# Guinier law for dilute pores in a low-k film

## Statement

A film holds $N$ identical pores with random, isotropically distributed orientations. Let $\Delta\rho(\mathbf r)$ be the real scattering-length density of a pore minus that of the surrounding glass. It vanishes outside the finite pore, and its integral is nonzero:

$$B=\int\Delta\rho\,dV\neq0 .$$

The centre and the radius of gyration of the contrast are defined by

$$\mathbf r_0=\frac1B\int\mathbf r\,\Delta\rho\,dV,\qquad R_g^2=\frac1B\int|\mathbf r-\mathbf r_0|^2\,\Delta\rho\,dV .$$

Then the pore intensity obeys

$$\ln I(q)=\ln I(0)-\frac{q^2R_g^2}{3}+O(q^4),$$

or, to the same order, $I(q)\simeq I(0)\,e^{-q^2R_g^2/3}$.

**Conventions and premises**

- $q$ is the magnitude of the scattered wavevector minus the incident one, both taken in the film.
- Each X-ray scatters once.
- Dilute means that the interference terms between different pores average to zero.
- $I(q)$ is the pore contribution, with incident flux and geometry factors set to one. $I(0)=NB^2$ is its limit as $q\to0$.

For a pore of uniform contrast, $\Delta\rho$ cancels from $R_g^2$, together with its sign. Two shapes give

$$R_g^2=\tfrac35R^2\ \text{(sphere)},\qquad R_g^2=\frac{R^2}{2}+\frac{L^2}{12}\ \text{(cylinder of radius }R\text{, length }L).$$

## The smallest model: two sites

A single point site has $R_g=0$ and a constant intensity. Two point sites are therefore the smallest set with a nonzero $R_g$. Give each site the integrated contrast $B/2$ and place them a distance $d$ apart. Each lies $d/2$ from the centre, so $R_g=d/2$. The orientation-averaged intensity has the closed form

$$P_2(q)=\frac{I(q)}{I(0)}=\frac12\left[1+\frac{\sin(2qR_g)}{2qR_g}\right].$$

The initial slope of $\ln P_2$ against $q^2$ is exactly $-R_g^2/3$, as the general statement requires. The exponential itself departs from the closed form at the next order:

$$P_2(q)-e^{-q^2R_g^2/3}=\frac{(qR_g)^4}{90}+O(q^6).$$

## Numbers for cylindrical pores

The model film is uniform organosilicate glass with empty cylindrical pores, 2 nm across and 6 nm long. The cylinder formula gives $R_g$ = 1.87 nm. The two-site model with the same $R_g$ has a site distance $d$ = 3.74 nm. A sphere with the same $R_g$ has a radius of 2.42 nm. The Guinier slope alone therefore does not distinguish these three shapes.

$q^2$ is the variable against which $\ln[I(q)/I(0)]$ is plotted for the three shapes and for the Guinier law, all with $R_g$ = 1.87 nm; the cylinder is 2 nm across and 6 nm long. The curves leave the origin with the same slope. At larger $q^2$ they separate, the two sites and the cylinder lying above the straight Guinier line and the sphere below it.

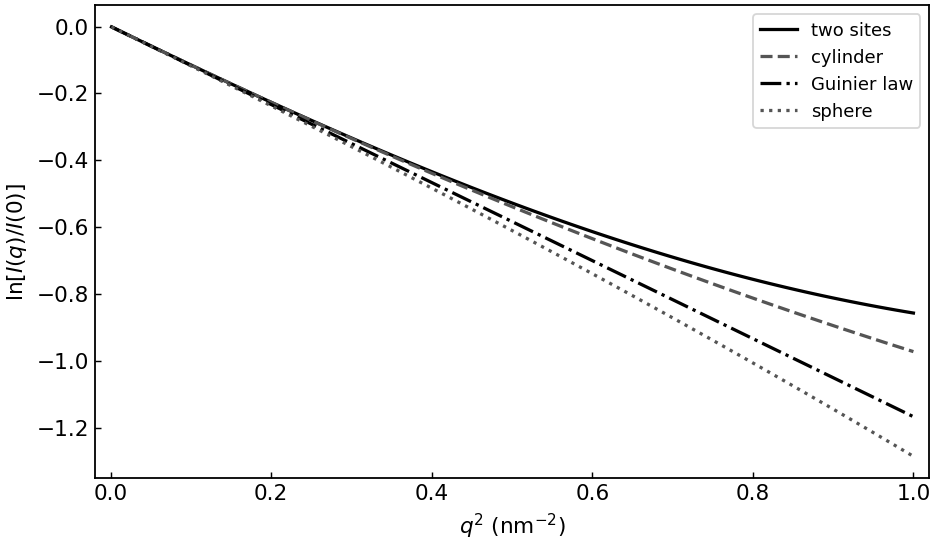

The table compares the exponential with $P_2$ and with the full cylinder intensity $P_c$, which is given in the proofs. Its last two columns hold the apparent radius

$$R_{\rm app}(q)=\frac{1}{q}\sqrt{3\ln\frac{I(0)}{I(q)}},$$

which is what the exponential returns when it is applied to one intensity ratio at finite $q$.

| $q$ (nm⁻¹) | $e^{-q^2R_g^2/3}$ | $P_2$ | $P_c$ | $R_{\rm app}$, two sites (nm) | $R_{\rm app}$, cylinder (nm) |
|---|---|---|---|---|---|
| 0.2 | 0.9544 | 0.9546 | 0.9546 | 1.866 | 1.866 |
| 0.4 | 0.8297 | 0.8332 | 0.8332 | 1.850 | 1.850 |
| 0.6 | 0.6570 | 0.6740 | 0.6719 | 1.813 | 1.821 |

In each row both intensities lie above the exponential, so both apparent radii lie below $R_g$. Down the table the apparent radii decrease. For two sites the leading correction is

$$R_{\rm app}^2=R_g^2\left[1-\frac{(qR_g)^2}{30}+O(q^4)\right].$$

Extrapolating $R_{\rm app}^2$ to $q^2=0$ removes this bias.

## Proofs

### Two sites

Put the sites at $\pm R_g\mathbf n$, where $\mathbf n$ is a unit vector, and let $\mu$ be the cosine of the angle between $\mathbf n$ and $\mathbf q$. The amplitude of one pair is

$$F=\frac B2\left(e^{iqR_g\mu}+e^{-iqR_g\mu}\right)=B\cos(qR_g\mu).$$

For isotropic orientations $\mu$ is uniformly distributed on $[-1,1]$. Since $F^2$ is even in $\mu$,

$$P_2=\int_0^1\cos^2(qR_g\mu)\,d\mu=\frac12\left[1+\frac{\sin(2qR_g)}{2qR_g}\right].$$

With $u=(qR_g)^2$, the two expansions are

$$P_2=1-\frac u3+\frac{u^2}{15}+O(u^3),\qquad e^{-u/3}=1-\frac u3+\frac{u^2}{18}+O(u^3).$$

Their difference is $u^2/90+O(u^3)$. Hence $\ln P_2=-u/3+u^2/90+O(u^3)$, and multiplication by $-3/q^2$ gives the stated $R_{\rm app}^2$.

The factor $1/3$ comes from the orientation average. At fixed orientation $\cos^2(qR_g\mu)=1-q^2R_g^2\mu^2+O(q^4)$, and the isotropic mean of $\mu^2$ is $1/3$. If all pairs pointed along $\mathbf q$, the slope would be $-R_g^2$; if all were perpendicular to $\mathbf q$, it would be zero.

### General contrast

Without interference between pores, $I(q)=N\langle|F|^2\rangle$. The isotropic average of $e^{i\mathbf q\cdot(\mathbf r-\mathbf r')}$ is $\sin(qs)/(qs)$ with $s=|\mathbf r-\mathbf r'|$, so

$$\frac{I(q)}{N}=\iint\Delta\rho(\mathbf r)\,\Delta\rho(\mathbf r')\,\frac{\sin(qs)}{qs}\,dV\,dV'.$$

The pore is finite, so $\sin(qs)/(qs)=1-q^2s^2/6+O(q^4)$ may be inserted under the integral. Measure positions from the centre, $\mathbf a=\mathbf r-\mathbf r_0$ and $\mathbf a'=\mathbf r'-\mathbf r_0$. Then $s^2=a^2+a'^2-2\,\mathbf a\cdot\mathbf a'$. The last term integrates to zero by the definition of $\mathbf r_0$, and each of the first two contributes $B^2R_g^2$. Therefore

$$\frac{I(q)}{N}=B^2-\frac{q^2}{6}\,2B^2R_g^2+O(q^4)=B^2\left[1-\frac{q^2R_g^2}{3}\right]+O(q^4).$$

Taking the logarithm proves the law. Through order $q^2$ the pore enters through $B$ and $R_g$ alone, so normalised intensities of pores with equal $R_g$ can first differ at order $q^4$.

### Radii of gyration

For a uniform sphere,

$$R_g^2=\frac{\int_0^R r^2\,4\pi r^2\,dr}{4\pi R^3/3}=\frac35R^2 .$$

For a uniform cylinder, the squared distance from the centre is $r_\perp^2+z^2$. The mean of $r_\perp^2$ over the disk is $R^2/2$, and the mean of $z^2$ over $-L/2\le z\le L/2$ is $L^2/12$. Their sum is the stated result.

### Full cylinder intensity

Let $\mu=\cos\theta$ now refer to the cylinder axis. The component of $\mathbf q$ along the axis is $q\cos\theta$, and the component across it is $q\sin\theta$. The amplitude factorises into an integral over the length and one over the disk:

$$\frac FB=\frac{\sin x}{x}\,\frac{2J_1(y)}{y},\qquad x=\frac{qL\cos\theta}{2},\quad y=qR\sin\theta,$$

where $J_1$ is the Bessel function of the first kind. The disk factor follows from slicing the disk into chords perpendicular to the in-plane component of $\mathbf q$:

$$\frac2\pi\int_{-1}^{1}\sqrt{1-v^2}\,\cos(yv)\,dv=\frac{2J_1(y)}{y}.$$

The orientation average is

$$P_c(q)=\int_0^{\pi/2}\left[\frac{\sin x}{x}\,\frac{2J_1(y)}{y}\right]^2\sin\theta\,d\theta .$$

Numerical evaluation of this integral gives the cylinder columns of the table.